## Side-wall correction to the drift speed of a centred void

### Result

A circular void of radius $R$ sits on the centre line of a long conducting strip of width $w$ with insulating edges. Far from the void the wind force on an atom is $F$, directed along the strip. If atoms migrate along the void surface with mobility $M$, the void drifts against the force with speed

$$
V=\frac{2MF}{R}\left[1+\frac{\pi^2R^2}{3w^2}+O\!\left(\frac{R^4}{w^4}\right)\right].
$$

The void also keeps its circular shape to this order: the part of the surface velocity that is not a rigid translation is $O(R^4/w^4)$ relative to $2MF/R$.

With $\varepsilon=R/w<1/2$, the proof gives the sharper statement

$$
\left|\frac{VR}{2MF}-\frac{1}{1-\pi^2\varepsilon^2/3}\right|\le B(\varepsilon),\qquad
B=\frac{8K\varepsilon^5}{\pi(1-4\varepsilon^2)},\qquad
K=\frac{\pi^2/3}{(1-\varepsilon^2)(1-\pi^2\varepsilon^2/3)} .
$$

### Premises and conventions

1. **Geometry.** The strip occupies $-w/2<y<w/2$ and extends without end along $x$. The void is the disc $r<R$ about the origin and passes through the full film thickness, so that the problem is two-dimensional. Polar coordinates are $x=r\cos\theta$, $y=r\sin\theta$, and $z=x+iy$.
2. **Current.** The conductivity is uniform, the current is steady at each instant, and no current crosses the void surface or the strip edges.
3. **Force.** The wind force on an atom is proportional to the local current density, with one constant factor. It tends to $F\hat{\mathbf x}$, $F>0$, at both ends of the strip.
4. **Transport.** Atoms move along the void surface alone, driven by the tangential wind force and by capillarity. The surface energy and the mobility are isotropic and uniform.
5. **Mobility.** $M=D_s\delta/(k_BT)$, where $D_s$ is the surface diffusivity, $\delta$ the thickness of the mobile layer and $T$ the temperature. By the Nernst–Einstein relation the layer drifts at $D_sF_\theta/(k_BT)$, so it carries the volume $q=MF_\theta$ per unit time and unit film thickness, counted positive towards increasing $\theta$.
6. **Drift speed.** $V$ is the speed of the void's centroid at the instant when the void is the centred disc.

### Step 1: the stream function of the force

Steady current has zero divergence. In a uniform conductor it is also proportional to the gradient of a potential, so it has zero curl. By premise 3 the force field has both properties. Define the stream function $\psi$ by

$$
F_r=\frac1r\frac{\partial\psi}{\partial\theta},\qquad F_\theta=-\frac{\partial\psi}{\partial r}.
$$

Zero divergence, together with zero net current into the void, makes $\psi$ single-valued. Zero curl makes it harmonic. A uniform force has $\psi=Fy$.

No current crosses the boundaries, so $\psi$ is constant on each of them. The far field fixes $\psi=\pm Fw/2$ on the edges $y=\pm w/2$, after a free additive constant is chosen. Reflection in the $x$ axis leaves the geometry and the far field unchanged. By the uniqueness theorem for the Neumann problem with a prescribed far field, the force field has the same symmetry. Hence $\psi$ is odd in $y$, and its constant value on the circle $r=R$ is zero.

### Step 2: a field that satisfies the edge conditions

Take, with a real constant $\mu$ still to be chosen,

$$
f(z)=F\left[z+\mu\,\frac{\pi}{w}\coth\frac{\pi z}{w}\right].
$$

On $y=\pm w/2$ the identity $\coth(u\pm i\pi/2)=\tanh u$ makes the second term real. Thus $\operatorname{Im}f=\pm Fw/2$ there, as required. As $x\to\pm\infty$ the hyperbolic cotangent tends to $\pm1$, so $\operatorname{Im}f-Fy\to0$. The poles lie at $z=inw$ with integer $n$, and the one inside the strip is at the centre of the void. Therefore $\operatorname{Im}f$ is harmonic throughout the metal.

The partial-fraction expansion of the hyperbolic cotangent is

$$
\frac{\pi}{w}\coth\frac{\pi z}{w}
=\frac1z+\sum_{k=1}^{\infty}\frac{2z}{z^2+k^2w^2}.
$$

The terms of the sum are the contributions of image dipoles at $y=\pm kw$, which keep the edges insulating. For $|z|<w$ each term expands in a geometric series, and summing over $k$ gives

$$
\frac{\pi}{w}\coth\frac{\pi z}{w}=\frac1z+\sum_{n=1}^{\infty}c_nz^{2n-1},
\qquad c_n=\frac{2(-1)^{n+1}\zeta(2n)}{w^{2n}} .
$$

Since $\zeta(2)=\pi^2/6$,

$$
c_1=\frac{\pi^2}{3w^2},\qquad |c_n|\le\frac{\pi^2}{3w^{2n}} .
$$

### Step 3: the dipole strength

On the circle $z=Re^{i\theta}$,

$$
\frac{\operatorname{Im}f}{F}=\left[R-\frac{\mu}{R}+\mu c_1R\right]\sin\theta
+\mu\sum_{n=2}^{\infty}c_nR^{2n-1}\sin(2n-1)\theta .
$$

The coefficient of $\sin\theta$ vanishes if

$$
\frac{\mu}{R^2}=\frac{1}{1-c_1R^2}=\frac{1}{1-\pi^2\varepsilon^2/3}.
$$

The denominator is positive, because $\varepsilon<1/2$ gives $\pi^2\varepsilon^2/3<\pi^2/12<1$.

The remaining harmonics are bounded with the estimate for $c_n$:

$$
|\operatorname{Im}f|\le F\,\frac{\mu}{R}\,\frac{\pi^2}{3}\sum_{n=2}^{\infty}\varepsilon^{2n}
=F\,\frac{\mu}{R}\,\frac{\pi^2}{3}\,\frac{\varepsilon^4}{1-\varepsilon^2}
=KFR\varepsilon^4\qquad(r=R).
$$

### Step 4: the error of this field

Write $\psi=\operatorname{Im}f+\chi$. The difference $\chi$ is harmonic in the metal and vanishes on both edges. It also tends to zero at both ends. To see this, note that $\partial(\psi-Fy)/\partial y\to0$ there, and $\psi-Fy=0$ on the edges, so integration across the strip gives $\psi-Fy\to0$. Step 2 gives the same limit for $\operatorname{Im}f-Fy$.

On the circle $\chi=-\operatorname{Im}f$, since $\psi=0$. The maximum principle for harmonic functions then gives, everywhere in the metal,

$$
|\chi|\le KFR\varepsilon^4 .
$$

In the ring $R<r<w/2$ define the harmonic amplitudes

$$
\chi_m(r)=\frac1\pi\int_0^{2\pi}\chi\,\sin m\theta\,d\theta .
$$

Laplace's equation gives $\chi_m=\alpha_mr^m+\beta_mr^{-m}$. Because $\int_0^{2\pi}|\sin m\theta|\,d\theta=4$, each amplitude obeys $|\chi_m|\le(4/\pi)KFR\varepsilon^4$.

For $m=1$ the choice of $\mu$ makes $\chi_1(R)=0$, so $\beta_1=-\alpha_1R^2$. Letting $r\to w/2$,

$$
|\alpha_1|\,\frac w2\,(1-4\varepsilon^2)\le\frac4\pi KFR\varepsilon^4
\quad\Longrightarrow\quad
\frac{|\alpha_1|}{F}\le\frac{8K\varepsilon^5}{\pi(1-4\varepsilon^2)}=B(\varepsilon).
$$

### Step 5: the tangential force

The coefficient of $\sin\theta$ in $\psi$ is

$$
\psi_1(r)=F\left[(1+\mu c_1)r-\frac{\mu}{r}\right]+\alpha_1\left(r-\frac{R^2}{r}\right).
$$

The condition in Step 3 reads $1+\mu c_1=\mu/R^2$. Differentiating at $r=R$ therefore gives

$$
\psi_1'(R)=F\left(\frac{\mu}{R^2}+\frac{\mu}{R^2}\right)+2\alpha_1 .
$$

Since $F_\theta=-\partial\psi/\partial r$, the tangential force on the void surface is

$$
F_\theta=-T_1\sin\theta+\text{higher harmonics},\qquad
T_1=2F\left[\frac{1}{1-\pi^2\varepsilon^2/3}+\frac{\alpha_1}{F}\right].
$$

### Step 6: from surface flux to drift

The circle has constant curvature. With isotropic surface energy the capillary potential is then uniform along the surface and drives no flux, which leaves $q=MF_\theta$.

Where $q$ decreases along the surface, metal accumulates and the surface moves into the void. With $v_r$ the surface velocity counted away from the void's centre, volume conservation reads

$$
v_r=\frac{\partial q}{\partial s}=\frac1R\frac{dq}{d\theta}.
$$

The integral of $v_r$ around the closed surface is zero, so the void area $\pi R^2$ is conserved. The centroid velocity along $x$ is therefore

$$
\dot x_c=\frac{1}{\pi R^2}\int_0^{2\pi}(R\cos\theta)\,v_r\,R\,d\theta
=\frac{1}{\pi R}\int_0^{2\pi}\cos\theta\,\frac{dq}{d\theta}\,d\theta .
$$

Integration by parts moves the derivative onto the cosine, and the boundary terms cancel by periodicity:

$$
\dot x_c=\frac{1}{\pi R}\int_0^{2\pi}q\sin\theta\,d\theta=-\frac{MT_1}{R}.
$$

The higher harmonics drop out because they are orthogonal to $\sin\theta$. The transverse velocity is zero by the reflection symmetry of Step 1. The minus sign states that the void moves against the force on the atoms.

With $T_1$ from Step 5,

$$
V=\frac{2MF}{R}\left[\frac{1}{1-\pi^2\varepsilon^2/3}+\frac{\alpha_1}{F}\right],
$$

and the bound on $\alpha_1$ proves the sharper statement. Finally, with $a=\pi^2\varepsilon^2/3$,

$$
\frac1{1-a}=1+a+\frac{a^2}{1-a}.
$$

The last term is $O(\varepsilon^4)$ and $\alpha_1/F$ is $O(\varepsilon^5)$. This proves the expansion of the drift speed.

The expansion $1+\pi^2\varepsilon^2/3$ drops below the lower bound on the speed as $\varepsilon$ grows, so for wide voids it underestimates the drift. The plot shows it as the relative speed $VR/(2MF)$ against $\varepsilon=R/w$, together with the closed form $1/(1-\pi^2\varepsilon^2/3)$ and the bounds at a distance $B(\varepsilon)$ on either side of it.

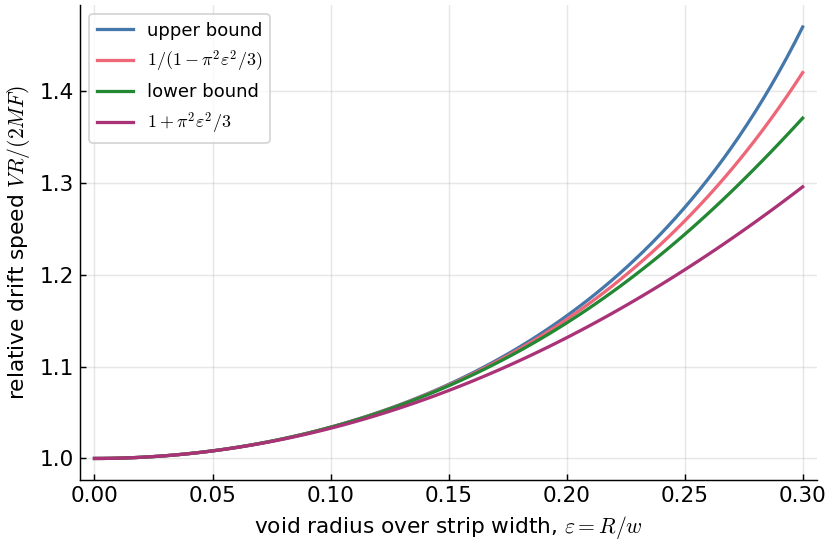

### Step 7: the shape is kept to the same order

For $m\ge2$ the amplitude of $\sin m\theta$ in $\psi$ vanishes at $r=R$, so it has the form $A_m(r^m-R^{2m}r^{-m})$. Its slope at the surface is $2mA_mR^{m-1}$. By Step 6 it contributes to $v_r$ the term

$$
-\frac{2M}{R}\,m^2A_mR^{m-1}\cos m\theta .
$$

The coefficient $A_m$ has two parts. The first comes from $f$. It is present for odd $m=2n-1$ and obeys

$$
|F\mu c_nR^{m-1}|\le F\,\frac{\mu}{R^2}\,\frac{\pi^2}{3}\,\varepsilon^{m+1},\qquad m\ge3 .
$$

The second is $\alpha_m$. Solving for it from the values of $\chi_m$ at $r=R$ and $r=b=w/2$ gives

$$
\alpha_m=\frac{b^m\chi_m(b)-R^m\chi_m(R)}{b^{2m}-R^{2m}},
\qquad
|\alpha_m|R^{m-1}\le\frac{8KF\varepsilon^4}{\pi}\,\frac{(2\varepsilon)^m}{1-(2\varepsilon)^{2m}} .
$$

For $\varepsilon\le1/4$ the sums over $m$, including the factor $m^2$, converge geometrically, and both are $O(F\varepsilon^4)$. Hence

$$
v_r=-V\cos\theta+\frac{MF}{R}\,O(\varepsilon^4).
$$

The first term is the normal velocity of a disc in rigid translation. The correction $\pi^2R^2/(3w^2)$ thus changes the speed of the void without deforming it.

### Numerical illustration

Consider a void of radius 200 nm centred in an Au test strip of width 3000 nm that meets the premises above. The relative correction contains no material property:

$$
\varepsilon=\frac Rw=0.0667,\qquad \frac{\pi^2R^2}{3w^2}=0.0146.
$$

The edges therefore raise the drift speed by 1.46 percent. The terms left out of the bracket are bounded by

$$
\frac{a^2}{1-a}+B=2.28 × 10⁻⁴,\qquad a=\frac{\pi^2\varepsilon^2}{3},
$$

which is less than a tenth of the correction itself.

For an absolute speed, take a model metal strip of these dimensions at 500 K. Its assumed parameters are a surface diffusivity $D_s$ of 10⁻¹² m²/s, a mobile layer of thickness 0.25 nm and a far wind force $F$ of 0.002 meV/nm. Then:

| Quantity | Value |
|---|---|
| mobility $M=D_s\delta/(k_BT)$ | 0.0362 m³/(J s) |
| speed without edges, $2MF/R$ | 0.1160 nm/s |
| speed with the side-wall correction | 0.1177 nm/s |

The two speeds belong to the model strip, since they rest on the assumed parameters. Their ratio, 1.0146, follows from the two lengths alone.